Where does the factor 2 come from in the single-pass linewidth of a Littrow grating behind a prism expander?

I am working through the line narrowing of a KrF lithography laser. The beam has a full divergence D, is widened by a factor M in a prism expander, and is sent back by a grating at the Littrow angle θ. The bandwidth selected in one pass is supposed to be Δλ = λD/(2M tan θ). But when I differentiate the Littrow condition 2d sin θ = mλ and insert an angular spread D/M, I get λD/(M tan θ), which is twice as much. Which is right, and which width of the line is meant? I would also like to see why the prisms divide the divergence by M, and what comes out for the grating alone with D = 2 mrad.

Answer

The two expressions are different widths of the same line. If the beam fills the full angle D uniformly and is accepted back within that same angle, the passband is a triangle. Its full width at half maximum is λD/(2M tan θ), and your expression is the width of its base. To show this, we follow one ray to the grating and back, and then count the rays that are accepted at each wavelength.

1. Premises and conventions

(a) All rays lie in the plane perpendicular to the grating grooves and to the prism edges. The surrounding medium has refractive index 1. The beam is a set of mutually incoherent plane waves, each represented by a ray, so their powers add. Diffraction at the edges of the beam and of the optics is left out of the model.

(b) On the laser side of the expander, an outgoing ray has a tilt u from the axis and a returning ray has a tilt v. A tilt labels the line along which a ray runs, whichever way the light travels. A ray that retraces its path therefore has v = u, and a ray reflected by a mirror normal to the axis has v = −u.

(c) The outgoing power is spread uniformly over −D/2 ≤ u ≤ D/2, and it is the same at every wavelength of the band considered.

(d) A returning ray is accepted if −D/2 ≤ v ≤ D/2 and is lost otherwise.

(e) The prisms have a refractive index n that is constant over the band. Their transmission and the efficiency of the grating are the same for all rays and wavelengths considered.

(f) A single pass is one trip through the expander to the grating and back through the expander, without gain.

(g) The axial ray retraces its path at the wavelength λ₀, meeting the grating at an angle θ between 0 and 90°. We write λ = λ₀ + δλ and work to first order in u, v and δλ/λ₀, except in section 8. Small angles are in radians.

2. The grating

Let d be the groove spacing, α the angle of incidence and β the angle of diffraction. Both angles are measured from the grating normal and are positive on the same side of it. The paths through two neighbouring grooves differ by d sin α on the way in and by d sin β on the way out. The waves from all grooves add in phase when the sum is a whole number m of wavelengths:

d (sin α + sin β) = mλ.   (1)

We use one fixed order m > 0. The Littrow condition is α = β = θ at λ₀, so

2d sin θ = mλ₀.   (2)

Now put α = θ + δα and β = θ + δβ. To first order sin(θ + δα) = sin θ + δα cos θ, and likewise for β. Subtracting (2) from (1) leaves

d cos θ (δα + δβ) = m δλ.

By (2), m/d = 2 sin θ/λ₀, so the order and the groove spacing drop out:

δα + δβ = 2 tan θ · δλ/λ₀.   (3)

At fixed incidence the returned ray thus turns with wavelength at the rate dβ/dλ = 2 tan θ/λ₀.

3. The expander

Take one prism with apex angle A. The ray meets the first face at an angle i₁ to its normal and is refracted to r₁. It meets the second face at r₂ and leaves at i₂. With the angles signed so that r₁ + r₂ = A, Snell's law gives

sin i₁ = n sin r₁,   n sin r₂ = sin i₂.

A beam of width w covers a length w/cos i₁ of the first face. The refracted beam covers the same length, so its width is w cos r₁/cos i₁. The same argument at the second face gives a further factor cos i₂/cos r₂. The width is therefore multiplied by

M = (cos r₁ cos i₂)/(cos i₁ cos r₂).   (4)

Next tilt the incoming ray slightly. Differentiating the three relations between the angles at constant n gives

cos i₁ di₁ = n cos r₁ dr₁,   dr₂ = −dr₁,   n cos r₂ dr₂ = cos i₂ di₂.

Eliminating dr₁ and dr₂ cancels n, and comparison with (4) shows that

di₂/di₁ = −(cos i₁ cos r₂)/(cos r₁ cos i₂) = −1/M.   (5)

A prism that widens the beam by M thus divides small tilts by M. In a chain of prisms the width factors multiply, and so do the tilt factors, so the statement holds for the whole expander with M as its total magnification.

We choose the positive sense of u so that it increases α, which absorbs the sign in (5). Snell's law is unchanged when a ray is reversed, so the same relation connects the lines on the two sides of the expander on the way back. Hence

δα = u/M,   δβ = v/M.   (6)

The divergence at the grating is D/M, and any deflection made by the grating is multiplied by M on its return to the laser.

4. One ray, out and back

Substituting (6) into (3) and multiplying by M gives

v = −u + s,   where s = 2M tan θ · δλ/λ₀.   (7)

At λ₀ we have s = 0 and v = −u: the expander and grating return the fan of rays as a plane mirror would, and the fan fits the acceptance. At another wavelength the whole returned fan is shifted by the angle s, while its full width remains D.

5. The passband

Let T be the fraction of the outgoing power at a given wavelength that is accepted, divided by the constant loss factor of premise (e). By premise (c), the rays present fill the interval

−D/2 ≤ u ≤ D/2.

By premise (d) and equation (7), a ray is accepted when |s − u| ≤ D/2, that is, when

s − D/2 ≤ u ≤ s + D/2.

These are two intervals of length D, displaced from each other by s. They overlap over a length D − |s| if |s| ≤ D, and they do not overlap for larger |s|. Since the power is uniform in u, T is the overlap divided by D:

T = 1 − |s|/D for |s| ≤ D,   T = 0 otherwise.   (8)

This is a triangle with peak value 1. It falls to 1/2 at s = ±D/2, so its full width at half maximum in s is D. Converting s to wavelength with (7) gives the single-pass linewidth

Δλ = λ₀D/(2M tan θ).   (9)

Here D is the full divergence before expansion and Δλ is the full width at half maximum, under premises (a) to (g). In terms of wavelength the line is T = 1 − |δλ|/Δλ for |δλ| ≤ Δλ.

6. What differentiating the Littrow condition gives

Varying θ in (2) changes α and β together. It therefore picks out, for each outgoing ray, the wavelength at which that ray retraces its own path. That means v = u, and (7) then gives s = 2u. As u runs from −D/2 to D/2, s runs from −D to D, which is a wavelength interval

2Δλ = λ₀D/(M tan θ).   (10)

This is your result, and by (8) it is the base of the triangle. At either end of that interval the overlap has shrunk to a single edge ray, and the accepted power has fallen to zero.

7. Other measures and other profiles

The triangle has height 1 and base 2Δλ, so its area is Δλ. The two tails beyond δλ = ±x each have base Δλ − x and height 1 − x/Δλ. Together they hold a fraction (1 − x/Δλ)² of the area. Setting this equal to 1 − p, we find that the central interval containing a fraction p of the returned power has the width

W = 2x = 2[1 − √(1 − p)] Δλ.   (11)

The numerical factor in (9) depends on the profiles chosen in (c) and (d). Replace both by Gaussians with full width D at half maximum. Then T is proportional to the integral over u of

exp[−4 ln 2 · (u² + (s − u)²)/D²].

Since u² + (s − u)² = 2(u − s/2)² + s²/2, the integral is a constant times exp(−2 ln 2 · s²/D²). This falls to half at s = ±D/√2, so the Gaussian line is √2 times as wide as (9).

8. The grating alone, without linearising

For M = 1 and the uniform profiles, the half-maximum points follow directly from (1), provided θ + D/2 < 90°. Both α and β are confined to the interval from θ − D/2 to θ + D/2, and at fixed wavelength β decreases as α increases.

When mλ/d = sin(θ + D/2) + sin(θ − D/2), each edge of the fan is returned along the other edge, and T = 1. At longer wavelengths rays are lost across the upper limit of β, and half of them are lost when the central ray α = θ returns at β = θ + D/2. At shorter wavelengths half are lost when the central ray returns at β = θ − D/2. Subtracting these two wavelengths and using (2) gives

Δλ′ = (d/m)[sin(θ + D/2) − sin(θ − D/2)] = λ₀ sin(D/2)/tan θ.   (12)

The ratio of (12) to (9) is sin(D/2)/(D/2) = 1 − D²/24 + …, so for the grating alone the linearisation changes the width by a relative amount of second order in D.

9. Numerical illustration

Take a model KrF laser with the grating alone, M = 1, and a full divergence D = 2 mrad. Assume a centre wavelength λ₀ = 248 nm and a Littrow angle with tan θ = 5, that is, θ = 78.7°. The returned ray then turns at the rate 2 tan θ/λ₀ = 0.0403 rad/nm, and (9) gives

Δλ = (248 nm × 0.002)/(2 × 1 × 5) = 49.6 pm.

The unlinearised width (12) is smaller than this by a fraction 1.7 × 10⁻⁷. By (11), 95% of the returned power lies in an interval of 77.0 pm. Differentiating the Littrow condition gives the base width (10), which is 99.2 pm. The single-pass linewidth of the model, as a full width at half maximum, is half of that: 49.6 pm, or a fraction 2.00 × 10⁻⁴ of the wavelength.

Counting the accepted rays gave the triangle (8), and the plot shows one side of this symmetric line for M = 1, D = 2 mrad, λ₀ = 248 nm and tan θ = 5. It falls to half at |δλ| = Δλ/2 = 24.8 pm and to zero at |δλ| = Δλ = 49.6 pm, so its base is twice its full width at half maximum: this is the factor 2 between the two expressions. The line for the Gaussian profiles of section 7, scaled to the same peak, falls to half √2 times as far out, at 35.1 pm.

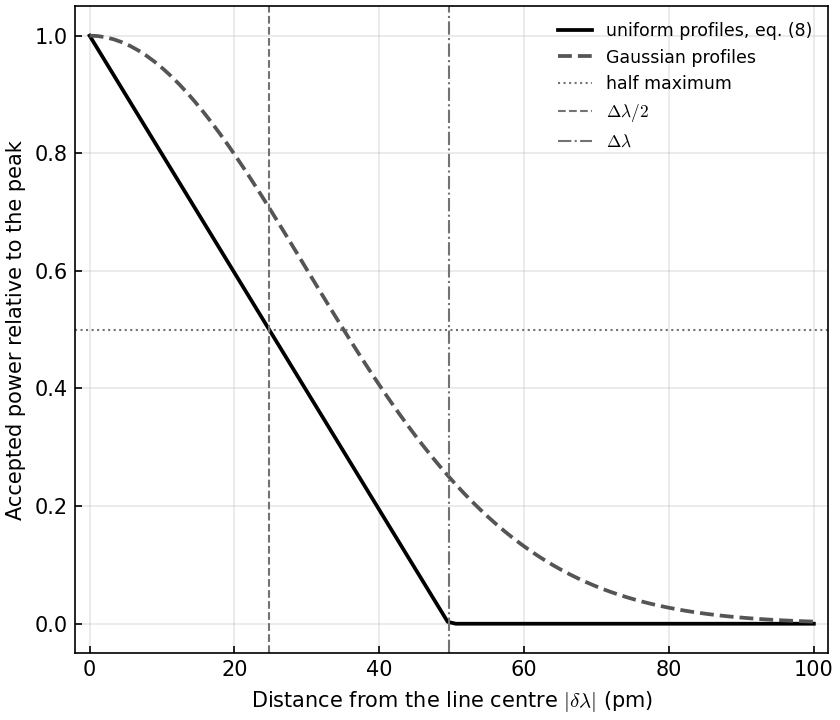

